# Where does the boosted Dirac spinor come from, and how small are its "small" components at 200 keV?

## Question

I want to describe the electrons of a transmission electron microscope, with kinetic energy 200 keV, by free Dirac plane waves. At rest the spinor has a two-component spin state $\chi$ in its upper half and zeros in its lower half. How do I get the spinor of the moving electron from this by a Lorentz boost, and why does half the rapidity appear?

After the boost I also find $u^\dagger u\neq1$, while $\bar uu$ is still 1. Which of the two gives the probability density? Finally, how large are the lower components for my electrons, and do they mean that negative-energy states are mixed into the beam?

## Answer

The eight problems below build the boost matrix, apply it to the spinor at rest, and evaluate the result for your beam.

**Premises and conventions.** The electron is a free particle of mass $m>0$ in flat spacetime and obeys the one-particle Dirac equation. Coordinates are $x^\mu=(ct,\mathbf x)$, the metric is $\mathrm{diag}(1,-1,-1,-1)$, and repeated Greek indices are summed. The equation reads

$$i\hbar\,\partial_t\psi=H\psi,\qquad H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2 ,$$

where $\mathbf p$ stands for $-i\hbar\nabla$ or, on a plane wave, for its eigenvalue. We use the Dirac representation, written in $2\times2$ blocks with the Pauli matrices $\sigma_i$:

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \alpha_i=\begin{pmatrix}0&\sigma_i\\ \sigma_i&0\end{pmatrix}.$$

These matrices are Hermitian and satisfy $\beta^2=1$, $\alpha_i\beta=-\beta\alpha_i$ and $\alpha_i\alpha_j+\alpha_j\alpha_i=2\delta_{ij}$. With $\gamma^0=\beta$ and $\gamma^i=\beta\alpha_i$ the equation becomes

$$(i\hbar\,\gamma^\mu\partial_\mu-mc)\,\psi=0 .$$

The adjoint spinor is $\bar\psi=\psi^\dagger\beta$. For a unit vector $\mathbf n$ we abbreviate $\sigma_n=\boldsymbol\sigma\cdot\mathbf n$, $\alpha_n=\boldsymbol\alpha\cdot\mathbf n$ and $\gamma_n=\beta\alpha_n$, so that $\sigma_n^2=1$ and $\alpha_n^2=1$. The subscript labels a direction and is not a Lorentz index.

The total energy is $E>0$, the kinetic energy is $T=E-mc^2$, the speed is $v$, and $p=|\mathbf p|$. Boosts are active: a boost of rapidity $\eta>0$ along $\mathbf n$ sets a particle at rest moving along $+\mathbf n$.

### Problem 1. Rapidity and half rapidity

The boost $x'^\mu=\Lambda^\mu{}_\nu x^\nu$ leaves the coordinates perpendicular to $\mathbf n$ unchanged and acts on $x^0$ and $x_n=\mathbf x\cdot\mathbf n$ as

$$x'^0=x^0\cosh\eta+x_n\sinh\eta,\qquad x'_n=x^0\sinh\eta+x_n\cosh\eta. \tag{1}$$

Show that rapidities along one axis add. Find the energy, momentum and speed of a particle boosted from rest, and express the hyperbolic functions of $\eta/2$ through them.

**Solution.** Adding and subtracting the two equations gives $x'^0\pm x'_n=e^{\pm\eta}(x^0\pm x_n)$. Two successive boosts along $\mathbf n$ multiply these exponentials, so their rapidities add.

The four-momentum $(E/c,\mathbf p)$ transforms like $x^\mu$ and equals $(mc,\mathbf 0)$ at rest. Hence

$$E=mc^2\cosh\eta,\qquad \mathbf p=mc\sinh\eta\;\mathbf n,\qquad v=\frac{c^2p}{E}=c\tanh\eta. \tag{2}$$

The identities $\cosh\eta=2\cosh^2(\eta/2)-1=2\sinh^2(\eta/2)+1$ give, for $\eta\ge0$,

$$\cosh\frac\eta2=\sqrt{\frac{E+mc^2}{2mc^2}},\qquad \sinh\frac\eta2=\sqrt{\frac{E-mc^2}{2mc^2}}. \tag{3}$$

With $\sinh\eta=2\sinh(\eta/2)\cosh(\eta/2)$ their quotient becomes

$$\tanh\frac\eta2=\frac{\sinh\eta}{\cosh\eta+1}=\frac{cp}{E+mc^2}. \tag{4}$$

### Problem 2. The generator of a spinor boost

Let the boosted wave function be $\psi'(x')=S\psi(x)$, with a constant invertible $4\times4$ matrix $S$. Find a condition on $S$ under which $\psi'$ solves the Dirac equation whenever $\psi$ does. Solve it to first order in $\eta$.

**Solution.** The chain rule gives $\partial_\nu=\Lambda^\mu{}_\nu\,\partial'_\mu$. Insert this and $\psi=S^{-1}\psi'$ into the Dirac equation, and multiply from the left by $S$:

$$\left(i\hbar\,\Lambda^\mu{}_\nu\,S\gamma^\nu S^{-1}\,\partial'_\mu-mc\right)\psi'=0 .$$

This is the Dirac equation in the primed coordinates if

$$S^{-1}\gamma^\mu S=\Lambda^\mu{}_\nu\,\gamma^\nu .$$

For the boost (1), and any unit vector $\mathbf e$ perpendicular to $\mathbf n$, the condition reads

$$\begin{aligned}S^{-1}\gamma^0S&=\gamma^0\cosh\eta+\gamma_n\sinh\eta,\\ S^{-1}\gamma_nS&=\gamma^0\sinh\eta+\gamma_n\cosh\eta,\\ S^{-1}\gamma_eS&=\gamma_e .\end{aligned} \tag{5}$$

To first order write $S=1+\eta G$, so that $S^{-1}\gamma^\mu S=\gamma^\mu+\eta[\gamma^\mu,G]$. Comparison with (5) requires

$$[\gamma^0,G]=\gamma_n,\qquad[\gamma_n,G]=\gamma^0,\qquad[\gamma_e,G]=0 .$$

The matrix $\alpha_n$ anticommutes with $\gamma^0=\beta$ and with $\gamma_n=\beta\alpha_n$. It commutes with $\gamma_e=\beta\alpha_e$, because it anticommutes with each of the two factors. The commutator of two anticommuting matrices is twice their product, so

$$[\gamma^0,\alpha_n]=2\gamma_n,\qquad[\gamma_n,\alpha_n]=2\gamma^0,\qquad[\gamma_e,\alpha_n]=0 .$$

All three requirements are therefore met by $G=\alpha_n/2$.

### Problem 3. The finite boost

Exponentiate the generator and verify (5) for finite $\eta$. Show that the conditions $\det S=1$ and $S(0)=1$, with $S$ continuous in $\eta$, single out this solution. Is $S$ unitary?

**Solution.** Since rapidities add, a boost of rapidity $\eta$ is the product of $N$ boosts of rapidity $\eta/N$. For $N\to\infty$ the product $(1+\eta G/N)^N$ tends to $e^{\eta G}$. Even powers of $\alpha_n$ equal 1 and odd powers equal $\alpha_n$, so the exponential series splits into two:

$$\boxed{S(\eta)=e^{\eta\alpha_n/2}=\cosh\frac\eta2+\boldsymbol\alpha\cdot\mathbf n\,\sinh\frac\eta2} \tag{6}$$

Its inverse is $S(-\eta)$, and its square is $S^2=\cosh\eta+\alpha_n\sinh\eta$.

Moving $S^{-1}$ through a matrix that anticommutes with $\alpha_n$ turns it into $S$. Consequently

$$S^{-1}\gamma^0S=\gamma^0S^2=\gamma^0\cosh\eta+\gamma_n\sinh\eta,$$

$$S^{-1}\gamma_nS=\gamma_nS^2=\gamma_n\cosh\eta+\gamma^0\sinh\eta .$$

The matrix $\gamma_e$ commutes with $S$, which completes (5). This calculation explains the half rapidity: $S$ occurs twice in the transformation of $\gamma^\mu$, and each occurrence supplies half of $\eta$.

If $S_1$ and $S_2$ both satisfy (5), then $S_1S_2^{-1}$ commutes with all four $\gamma^\mu$. These act irreducibly on four-component spinors, so by Schur's lemma $S_1S_2^{-1}$ is a multiple of the identity. Unit determinant restricts the multiple to a fourth root of unity, and continuity from $\eta=0$ makes it 1. The matrix (6) has unit determinant because $\alpha_n$ is traceless.

Finally, $S$ is Hermitian because $\alpha_n$ is, and therefore

$$S^\dagger S=\cosh\eta+\alpha_n\sinh\eta,\qquad S^\dagger\beta S=\beta S^{-1}S=\beta. \tag{7}$$

For $\eta\ne0$ the boost is not unitary. It preserves the form $\psi^\dagger\beta\psi=\bar\psi\psi$.

### Problem 4. The spinor of the moving electron

Boost the positive-energy solution at rest. Write the result in terms of $E$ and $\mathbf p$, and check that it is an eigenvector of $H$.

**Solution.** At rest $H=\beta mc^2$, so positive energy means $\beta=+1$:

$$\psi=u_0\,e^{-imc^2t/\hbar},\qquad u_0=\begin{pmatrix}\chi\\0\end{pmatrix},\qquad\chi^\dagger\chi=1 .$$

The two-spinor $\chi$ is the spin state in the rest frame. The quantity $mc^2t$ in the phase is the rest-frame value of the invariant $p_\mu x^\mu=Et-\mathbf p\cdot\mathbf x$. After dropping the primes on the coordinates, the boosted wave is

$$\psi=u(\mathbf p)\,e^{-i(Et-\mathbf p\cdot\mathbf x)/\hbar},\qquad u(\mathbf p)=S(\eta)\,u_0 .$$

The matrix $\alpha_n$ carries the upper block into the lower one and multiplies it by $\sigma_n$. Thus

$$u(\mathbf p)=\begin{pmatrix}\cosh(\eta/2)\,\chi\\ \sinh(\eta/2)\,\sigma_n\chi\end{pmatrix}. \tag{8}$$

Factor out $\cosh(\eta/2)$ and use (3), (4) and $p\,\sigma_n=\boldsymbol\sigma\cdot\mathbf p$:

$$\boxed{u(\mathbf p)=\sqrt{\frac{E+mc^2}{2mc^2}}\begin{pmatrix}\chi\\[4pt] \dfrac{c\,\boldsymbol\sigma\cdot\mathbf p}{E+mc^2}\,\chi\end{pmatrix}} \tag{9}$$

For the check, (2) gives $H=mc^2(\beta+\alpha_n\sinh\eta)$. When $H/mc^2$ acts on (8), the coefficients of $\chi$ in the upper block and of $\sigma_n\chi$ in the lower block are, respectively,

$$\begin{aligned}\cosh\frac\eta2+\sinh\eta\,\sinh\frac\eta2&=\cosh\eta\,\cosh\frac\eta2,\\ \sinh\eta\,\cosh\frac\eta2-\sinh\frac\eta2&=\cosh\eta\,\sinh\frac\eta2 .\end{aligned} \tag{10}$$

Both equalities follow from the double-argument identities of Problem 1. Each block is multiplied by $\cosh\eta$, so $Hu=mc^2\cosh\eta\;u=Eu$.

### Problem 5. The small-to-large ratio

Call the upper block of $u$ the large component $u_L$ and the lower block the small component $u_S$; they are the parts of $u$ with $\beta=+1$ and $\beta=-1$. Find the ratio of their norms, $r=\|u_S\|/\|u_L\|$. Express it through the kinetic energy, and compare it with $v/2c$ and $p/2mc$.

**Solution.** Equation (8) says that $u_S=\tanh(\eta/2)\,\sigma_nu_L$. The matrix $\sigma_n$ is Hermitian with square 1, hence unitary, and it leaves the norm unchanged. For every spin state and every direction of motion,

$$\boxed{r=\tanh\frac\eta2=\frac{cp}{E+mc^2}=\sqrt{\frac{T}{T+2mc^2}}} \tag{11}$$

The last form is the quotient of the two roots in (3). The ratio rises monotonically from 0 at rest and tends to 1 as $\eta\to\infty$, so the small component has the smaller norm at every finite energy. Solving for the kinetic energy gives

$$T=2mc^2\,\frac{r^2}{1-r^2}. \tag{12}$$

For the comparison, use (2) to write the ratio in two further ways:

$$r=\frac{v/c}{1+1/\cosh\eta}=\frac{p/mc}{1+\cosh\eta}.$$

For $\eta>0$ the first denominator is less than 2 and the second is greater than 2. Therefore

$$\frac{v}{2c}<r<\frac{p}{2mc}. \tag{13}$$

Both denominators tend to 2 as $\eta\to0$, so either bound gives the leading term of $r$ at low speed.

The ratio $r$ is plotted with its two bounds (13) against the kinetic energy of an electron, $mc^2=511.0$ keV, on logarithmic axes. For $T\ll mc^2$ the three curves merge and rise as $\sqrt T$, while at high energy $r$ approaches 1, $v/2c$ levels off at $1/2$, and $p/2mc$ grows without limit. Your beam, marked at $T=200$ keV, lies where the curves have already separated, with $r=0.405$ between the bounds 0.348 and 0.484.

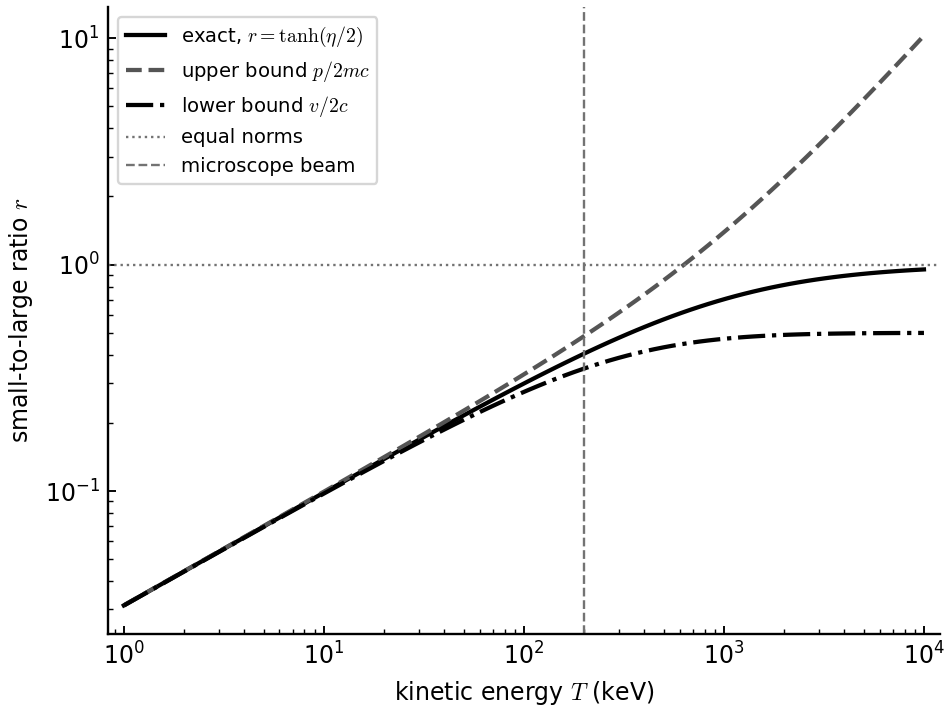

### Problem 6. Two norms and the current

Compute $u^\dagger u$, $\bar uu$ and $u^\dagger\boldsymbol\alpha u$. Interpret them with the conserved Dirac probability density $\rho=\psi^\dagger\psi$ and its current $\mathbf j=c\,\psi^\dagger\boldsymbol\alpha\psi$. What fraction of the probability lies in the small component?

**Solution.** The squared norms of the two blocks in (8) are $\cosh^2(\eta/2)$ and $\sinh^2(\eta/2)$. They are added in $u^\dagger u$ and subtracted in $\bar uu$:

$$\boxed{u^\dagger u=\cosh\eta=\frac{E}{mc^2},\qquad\bar uu=1} \tag{14}$$

The same values follow from (7), since $u_0^\dagger\alpha_nu_0=0$ and $u_0^\dagger\beta u_0=1$.

The matrices $\alpha_i$ connect the two blocks. With $\sigma_i\sigma_n+\sigma_n\sigma_i=2n_i$,

$$u^\dagger\alpha_iu=u_L^\dagger\sigma_iu_S+u_S^\dagger\sigma_iu_L=2n_i\cosh\frac\eta2\sinh\frac\eta2=\frac{p_i}{mc},$$

where $p_i$ denotes a Cartesian component of $\mathbf p$. Together with (14) this is $\bar u\gamma^\mu u=p^\mu/mc$. Thus $\bar uu$ is a Lorentz scalar, while $u^\dagger u$ is the time component of a four-vector, and it is $u^\dagger u$ that gives the probability density.

To see why this density grows, multiply the wave by $\sqrt{\rho_0}$, so that $\rho_0$ is its density at rest. After the boost, $\rho=\rho_0\cosh\eta$. A region of rest volume $V_0$ that moves with the electron is Lorentz contracted to $V=V_0/\cosh\eta$. The probability inside it, $\rho V=\rho_0V_0$, is unchanged. A wave with unit probability in a laboratory volume $V$ has the amplitude $\sqrt{mc^2/(EV)}\;u$.

The fraction of the probability in the small component is independent of that normalisation:

$$w=\frac{\|u_S\|^2}{u^\dagger u}=\frac{r^2}{1+r^2}=\frac{E-mc^2}{2E}=\frac{T}{2E}. \tag{15}$$

The velocity of the probability flow is

$$\frac{\mathbf j}{\rho}=c\tanh\eta\;\mathbf n=\frac{2r}{1+r^2}\,c\,\mathbf n, \tag{16}$$

which agrees with the particle velocity in (2). Each term of $\mathbf j$ contains one large and one small factor, so setting $u_S=0$ in this expression would remove the whole current.

### Problem 7. Parity, antiparticles and negative energy

Parity acts as $\psi(t,\mathbf x)\to\beta\psi(t,-\mathbf x)$. Take charge conjugation to be $\psi\to i\beta\alpha_y\psi^*$, where the star denotes complex conjugation. Apply both to the boosted spinor. Then decide whether $u(\mathbf p)$ contains any negative-energy part.

**Solution.** From $\beta S(\eta)=S(-\eta)\beta$ and $\beta u_0=u_0$ we obtain

$$\beta\,u(\mathbf p)=u(-\mathbf p)$$

with the same $\chi$. The large component is even in $\mathbf p$ and the small component is odd.

For charge conjugation, the Pauli matrices obey $\sigma_y\sigma_n^*=-\sigma_n\sigma_y$. Defining the normalised two-spinor $\xi=-i\sigma_y\chi^*$, we find

$$u_C(\mathbf p)=i\beta\alpha_y\,u^*(\mathbf p)=\begin{pmatrix}\sinh(\eta/2)\,\sigma_n\xi\\ \cosh(\eta/2)\,\xi\end{pmatrix}=S(\eta)\begin{pmatrix}0\\ \xi\end{pmatrix}.$$

This antiparticle spinor arises from the same boost, applied to a rest spinor with $\beta=-1$. The blocks have exchanged roles: the upper-to-lower ratio is $\tanh(\eta/2)$, and $u_C^\dagger u_C=E/mc^2$ while $\bar u_Cu_C=-1$.

Complex conjugation also reverses the phase of the plane wave. The conjugate wave with momentum eigenvalue $+\mathbf p$ therefore carries the spinor

$$u_C(-\mathbf p)=S(-\eta)\begin{pmatrix}0\\ \xi\end{pmatrix}=\begin{pmatrix}-\sinh(\eta/2)\,\sigma_n\xi\\ \cosh(\eta/2)\,\xi\end{pmatrix}.$$

Applying $H=mc^2(\beta+\alpha_n\sinh\eta)$ and using (10) gives $Hu_C(-\mathbf p)=-E\,u_C(-\mathbf p)$ for any $\xi$. Two independent choices of $\chi$ in $u(\mathbf p)$ and two of $\xi$ in $u_C(-\mathbf p)$ supply all four eigenvectors of $H$ at this momentum. Since $S$ is Hermitian, their overlap for arbitrary $\chi$ and $\xi$ is

$$u_C^\dagger(-\mathbf p)\,u(\mathbf p)=\begin{pmatrix}0&\xi^\dagger\end{pmatrix}S(-\eta)\,S(\eta)\begin{pmatrix}\chi\\0\end{pmatrix}=0 .$$

The boosted electron has no negative-energy part. The fraction $w$ is the probability of $\beta=-1$, whereas the sign of the energy is decided by $H$. The two classifications coincide at rest and differ for $\mathbf p\neq0$, where $[\beta,H]=2c\,\beta\,\boldsymbol\alpha\cdot\mathbf p$ does not vanish.

### Problem 8. The microscope electron

Treat an electron in a field-free section of the microscope as a plane wave with $T=200$ keV, moving along $+z$. Find its rapidity, its boost matrix and its spinors for both spin directions along the beam. Evaluate the two norms, the component ratio and the fraction $w$. Compare the ratio with the bounds (13), and find the kinetic energy below which it is less than $1/10$.

**Solution.** The electron rest energy is $mc^2=511.0$ keV. Equation (2) and $cp=\sqrt{T(T+2mc^2)}$ give the kinematics:

| Quantity | Value |
|---|---|
| Total energy $E=T+mc^2$ | 711.0 keV |
| Momentum, as $cp$ | 494.4 keV |
| $\cosh\eta=E/mc^2$ | 1.391 |
| $\sinh\eta=p/mc$ | 0.9675 |
| $\tanh\eta=v/c$ | 0.6953 |
| Rapidity $\eta$ | 0.8582 |

By (3) and (6), the matrix that takes the electron from rest to the beam energy is

$$S=1.0935+0.4424\;\alpha_z .$$

For spin along or against the beam, $\sigma_z\chi=\pm\chi$, and (8) becomes

$$u_\uparrow=\begin{pmatrix} 1.0935 \\ 0 \\ 0.4424 \\ 0 \end{pmatrix},\qquad u_\downarrow=\begin{pmatrix} 0 \\ 1.0935 \\ 0 \\ -0.4424 \end{pmatrix}.$$

Any other spin state is a linear combination of these two. The norms (14) are

$$u^\dagger u=1.1957+0.1957=1.3914,$$

$$\bar uu=1.1957-0.1957=1 .$$

The laboratory density is thus 1.391 times the density in the electron's rest frame.

The component ratio (11) is

$$r=\sqrt{\frac{T}{T+2mc^2}}=0.4046.$$

Inserting it into (16) gives a flow velocity of $0.6953\,c$, which reproduces the speed in the table. The lower bound $v/2c=0.348$ lies 14% below $r$, and the upper bound $p/2mc=0.484$ lies 20% above it. According to (12), a ratio below $1/10$ requires a kinetic energy below 10.3 keV.

For your 200 keV electrons, the small component has **0.405 times the norm of the large one**. By (15) it holds **14.1% of the probability**, in a state that belongs entirely to the positive energy $E=711.0$ keV.